# Threading-density decay with first-order loss and pair reactions

A relaxed film carries threading dislocations, called threads here, up to its growth surface. Let each thread have a constant chance of leaving per unit of added thickness, and let threads also react in pairs. The density $\rho$ at the growth surface then obeys

$$\frac{d\rho}{dh}=-A\rho-K\rho^2,\qquad \rho(0)=\rho_0,$$

and the solution is

$$\boxed{\;\rho(h)=\frac{A}{\left(A/\rho_0+K\right)e^{Ah}-K}\;}$$

This page derives the solution twice, first from a balance of densities and then from the survival of a single thread. It then applies the result to a model film of the germanium-on-silicon kind, between 200 nm and 3000 nm thick.

## Quantities and conventions

- $t$ is the film thickness measured from the film–substrate interface.
- $t_1$ is the thickness at which the count starts, and $h=t-t_1\ge 0$ is the thickness added since then.
- $\rho(h)$ is the number of threads per unit area that reach the growth surface when the added thickness is $h$. It describes the successive growth surfaces, not a depth profile of the finished film.
- $A>0$ is the first-order loss coefficient, an inverse length. It covers losses that need no partner, such as the exit of a thread at the edge of a pad.
- $K>0$ is the pair coefficient, a length.

Two kinds of pair reaction enter. In an annihilation two threads vanish. In a fusion two threads merge into one, which counts as an ordinary thread afterwards. No new threads are created above $t_1$.

## Route 1: balance of densities

This route counts events on a unit area of surface while the thickness grows by $dh$.

**Step 1: the balance.** First-order loss removes $A\rho\,dh$ threads. Let the number of annihilations be $a\rho^2\,dh$ and the number of fusions $f\rho^2\,dh$. An annihilation lowers the thread count by two and a fusion lowers it by one, so

$$d\rho=-A\rho\,dh-(2a+f)\rho^2\,dh .$$

This is the rate equation above, with $K=2a+f$.

**Step 2: the area per thread.** Define $u=1/\rho$, the mean surface area per thread. Then

$$\frac{du}{dh}=-\frac{1}{\rho^2}\frac{d\rho}{dh}=\frac{A}{\rho}+K=Au+K .$$

The nonlinear equation for $\rho$ has become a linear one for $u$. First-order loss enlarges the area per thread in proportion to its present value. Pair reactions add the same area $K\,dh$ in every layer, whatever the density.

**Step 3: integration.** Multiply by $e^{-Ah}$ and collect the terms in $u$:

$$\frac{d}{dh}\left(u\,e^{-Ah}\right)=K e^{-Ah}.$$

Integrate from $0$ to $h$ with $u(0)=1/\rho_0$:

$$u\,e^{-Ah}-\frac{1}{\rho_0}=\frac{K}{A}\left(1-e^{-Ah}\right).$$

Hence

$$u(h)=\frac{e^{Ah}}{\rho_0}+\frac{K}{A}\left(e^{Ah}-1\right).$$

**Step 4: back to the density.** Both terms are non-negative and the first is positive, so $u$ can be inverted at every $h\ge0$. Taking $\rho=1/u$ and multiplying numerator and denominator by $A$ gives

$$\rho(h)=\frac{A}{(A/\rho_0+K)e^{Ah}-K}.$$

## Route 2: survival of a tagged thread

This route follows one thread, chosen at random at $h=0$, and asks for the probability $S(h)$ that it is still present at $h$.

**Step 1: the chance of meeting a partner.** Let two threads react when their surface points come within a distance $r$. Let the surface point of the tagged thread shift sideways, relative to the other threads, by a mean distance $g$ per unit of added thickness. In a thin layer $\delta$ its capture disc of radius $r$ moves by $g\delta$ and enters a new area $2rg\delta$, to first order in $\delta$. With the other threads placed at random at density $\rho$, the chance of a new partner is $2rg\rho\,\delta$.

**Step 2: the chance of removal.** Let an encounter end in annihilation with probability $p_a$, in fusion with probability $p_f$, and otherwise without reaction. Annihilation removes the tagged thread. In a fusion one of the two labels passes to the product and the other is struck off, as decided by a fair coin, so the tag is lost in half of the fusions. The chance of removal by a pair reaction is therefore

$$2rg\left(p_a+\tfrac12 p_f\right)\rho\,\delta=K\rho\,\delta,\qquad K=2rg\left(p_a+\tfrac12 p_f\right).$$

This is the same coefficient as in Route 1. An annihilation involves two threads, so $a\rho^2$ events per area and thickness mean $2a\rho$ participations per thread. Likewise $f\rho^2$ fusions mean $2f\rho$ participations, half of which remove the tag. The sum is $(2a+f)\rho=K\rho$.

**Step 3: the survival probability.** First-order loss adds $A\delta$ to the chance of removal. The tagged thread survives the layer with probability $1-[A+K\rho]\delta$, to first order in $\delta$. Survival to $h$ is the product of these factors over all layers. As $\delta\to0$ the product becomes

$$S(h)=\exp\left[-Ah-K\,Y(h)\right],\qquad Y(h)=\int_0^h\rho(h')\,dh'.$$

The quantity $Y$ is the exposure: it sums the densities of possible partners through which the thread has grown.

**Step 4: closing the relation.** All threads are statistically equivalent, and on a large area the surviving fraction equals the survival probability. Hence $\rho=\rho_0S$. Since also $\rho=dY/dh$,

$$\frac{dY}{dh}=\rho_0e^{-Ah}e^{-KY}.$$

Separate the variables and integrate from $Y(0)=0$:

$$\frac{e^{KY}-1}{K}=\frac{\rho_0}{A}\left(1-e^{-Ah}\right).$$

**Step 5: the density.** The last line gives $e^{-KY}$, and therefore

$$\rho(h)=\rho_0e^{-Ah}e^{-KY}=\frac{\rho_0e^{-Ah}}{1+(K\rho_0/A)\left(1-e^{-Ah}\right)}.$$

Multiplying numerator and denominator by $Ae^{Ah}/\rho_0$ turns the denominator into $(A/\rho_0)e^{Ah}+K(e^{Ah}-1)$. This is the boxed result again.

## What each route assumes

**Both routes** take $A$ and $K$ as constant over the thickness range, take the surface as uniform on average, and exclude new threads above $t_1$. The product of a fusion has the same $A$ and $K$ as any other thread.

**Route 1** assumes that $\rho$ is a smooth mean density and that the numbers of pair events are proportional to $\rho^2$. It needs no capture distance, no sideways motion and no history of a single thread.

**Route 2** assumes more about the mechanism:

- a fixed capture distance $r$, mean relative shift $g$ and reaction probabilities;
- partners placed at random around the tagged thread in every layer, whatever reactions took place below;
- equivalent threads, and an area large enough for the surviving fraction to equal $S$.

In return it derives the pair term and supplies the exposure $Y$, which separates the two kinds of loss.

The $\rho^2$ law of Route 1 and the random placement of Route 2 both leave out a changing spatial correlation between threads. The agreement of the two routes checks the algebra and the event counting. It does not test that shared premise.

## Limits and memory of the start

**No first-order loss.** As $A\to0$, $(1-e^{-Ah})/A\to h$, and the form in Step 5 of Route 2 becomes

$$\rho(h)=\frac{\rho_0}{1+K\rho_0h}.$$

Comparison with $1/(Kh)$ gives

$$\rho\,Kh=1-\frac{1}{1+K\rho_0h}.$$

For $K\rho_0h\gg1$ the density thus approaches $1/(Kh)$, which no longer contains $\rho_0$.

**No pair reactions.** As $K\to0$, $\rho=\rho_0e^{-Ah}$, which stays proportional to $\rho_0$.

**Both processes.** A memory exponent measures how strongly the start still counts:

$$m=\frac{\partial\ln\rho}{\partial\ln\rho_0}=\frac{\rho\,e^{Ah}}{\rho_0}=\frac{1}{1+(K\rho_0/A)(1-e^{-Ah})}.$$

A small relative change in $\rho_0$ changes $\rho$ by $m$ times as much. Comparison with Route 2 shows that $m=e^{-KY}$, the factor by which pair reactions alone reduce survival.

For $A=0$ the exponent falls to zero as $h$ grows. For $A>0$ it levels off at $1/(1+K\rho_0/A)$. Since $1-e^{-Ah}<Ah$ for $h>0$, first-order loss makes $m$ larger at every $h>0$: it thins out the partners whose reactions would erase the memory. In thick films with $A>0$,

$$\rho(h)\to\frac{A\,e^{-Ah}}{A/\rho_0+K},$$

so the final decay is exponential, and its prefactor still contains $\rho_0$.

## Worked example: a model film

The count starts at $t_1=$ 200 nm. The model uses an assumed starting density $\rho_0=$ 10¹⁰ cm$^{-2}$, an assumed pair coefficient $K=$ 100 nm and an assumed first-order decay length $1/A=$ 2000 nm. All densities computed from them belong to the model.

| $t$ (nm) | $\rho$ (cm$^{-2}$) | $\rho$ for $A=0$ (cm$^{-2}$) | $1/(Kh)$ (cm$^{-2}$) | $m$ |
|---|---|---|---|---|
| 500 | 2.27 × 10⁹ | 2.50 × 10⁹ | 3.33 × 10⁹ | 0.264 |
| 1000 | 8.83 × 10⁸ | 1.11 × 10⁹ | 1.25 × 10⁹ | 0.132 |
| 2000 | 3.16 × 10⁸ | 5.26 × 10⁸ | 5.56 × 10⁸ | 0.0777 |
| 3000 | 1.53 × 10⁸ | 3.45 × 10⁸ | 3.57 × 10⁸ | 0.0622 |

The fourth column uses the added thickness $h$. Putting the total thickness $t$ in its place would multiply the first entry by 0.600.

**A denser start.** Raise $\rho_0$ tenfold and keep $A$ and $K$. At 3000 nm the density rises by a factor of 1.059 with first-order loss and by 1.032 without it. The larger factor belongs to the film with first-order loss, as the memory exponent requires.

**Which process is faster?** The two loss rates are equal when $K\rho=A$, that is, at $\rho=A/K=$ 5.00 × 10⁸ cm$^{-2}$. Inserting this density in the boxed result gives

$$h_\times=\frac1A\ln\frac{2K}{A/\rho_0+K},$$

which is positive when $K\rho_0>A$. Here the crossing lies at $t=$ 1489 nm. Pair reactions are the faster loss below this thickness, and first-order loss is the faster one above it.

The density with both processes at first stays close to the curve for pair reactions alone, then drops further and further below it, and at 3000 nm it is lower by a factor of 2.25. The curves show $\rho$ against the total thickness $t$ for $\rho_0=$ 10¹⁰ cm$^{-2}$, with $K=$ 100 nm and $1/A=$ 2000 nm except where a process is switched off. The vertical line marks the thickness at which the two loss rates are equal in the full model.

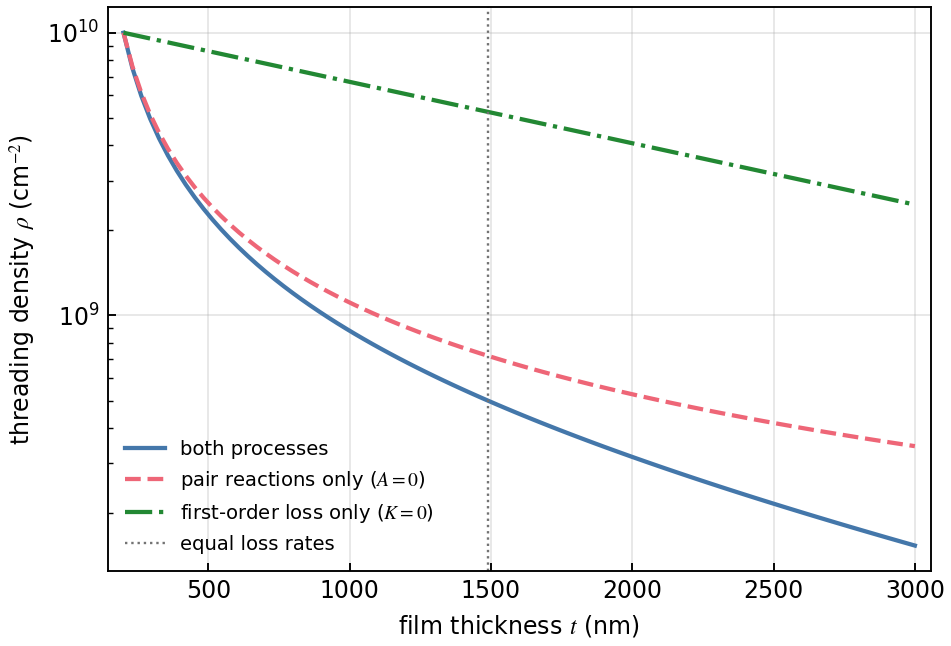

**Where did the threads go?** Up to $h$, first-order loss has removed

$$n_1=A\int_0^h\rho\,dh'=AY=\frac AK\ln\left[1+\frac{K\rho_0}{A}\left(1-e^{-Ah}\right)\right]$$

threads per unit area. Pair reactions have removed the rest, $n_2=\rho_0-\rho-n_1$. At 3000 nm the model gives $n_1=$ 1.39 × 10⁹ cm$^{-2}$ and $n_2=$ 8.46 × 10⁹ cm$^{-2}$. Pair reactions have removed more threads in total, although first-order loss is the faster process at the end.

## Finding $A$ and $K$ from three densities

The area per thread also turns the solution into a way of extracting its coefficients. Take densities at three equally spaced thicknesses, $h=0$, $d$ and $2d$, and form $u_0$, $u_1$ and $u_2$ from $u=1/\rho$. From Step 3 of Route 1,

$$u+\frac KA=\left(\frac1{\rho_0}+\frac KA\right)e^{Ah}.$$

The constant $K/A$ cancels in differences, so

$$q=\frac{u_2-u_1}{u_1-u_0}=e^{Ad},\qquad A=\frac{\ln q}{d}.$$

The value at $h=d$ is $u_1=qu_0+(K/A)(q-1)$, which gives

$$K=A\,\frac{u_1-qu_0}{q-1}.$$

Positive coefficients require $u_1>u_0$, $q>1$ and $u_1>qu_0$. If $q=1$, the area per thread grows linearly; then $A=0$ and $K=(u_1-u_0)/d$.

**Practice data.** Take the made-up readings 10¹⁰ cm$^{-2}$, 9 × 10⁸ cm$^{-2}$ and 3.5 × 10⁸ cm$^{-2}$, spaced by $d=$ 800 nm.

1. The ratio of the differences is $q=$ 1.73.
2. The first-order decay length is $1/A=$ 1460 nm.
3. The pair coefficient is $K=$ 88.2 nm.

Three densities fix $\rho_0$, $A$ and $K$ and leave nothing over to test the model. A fourth density, compared with the boxed result, supplies such a test.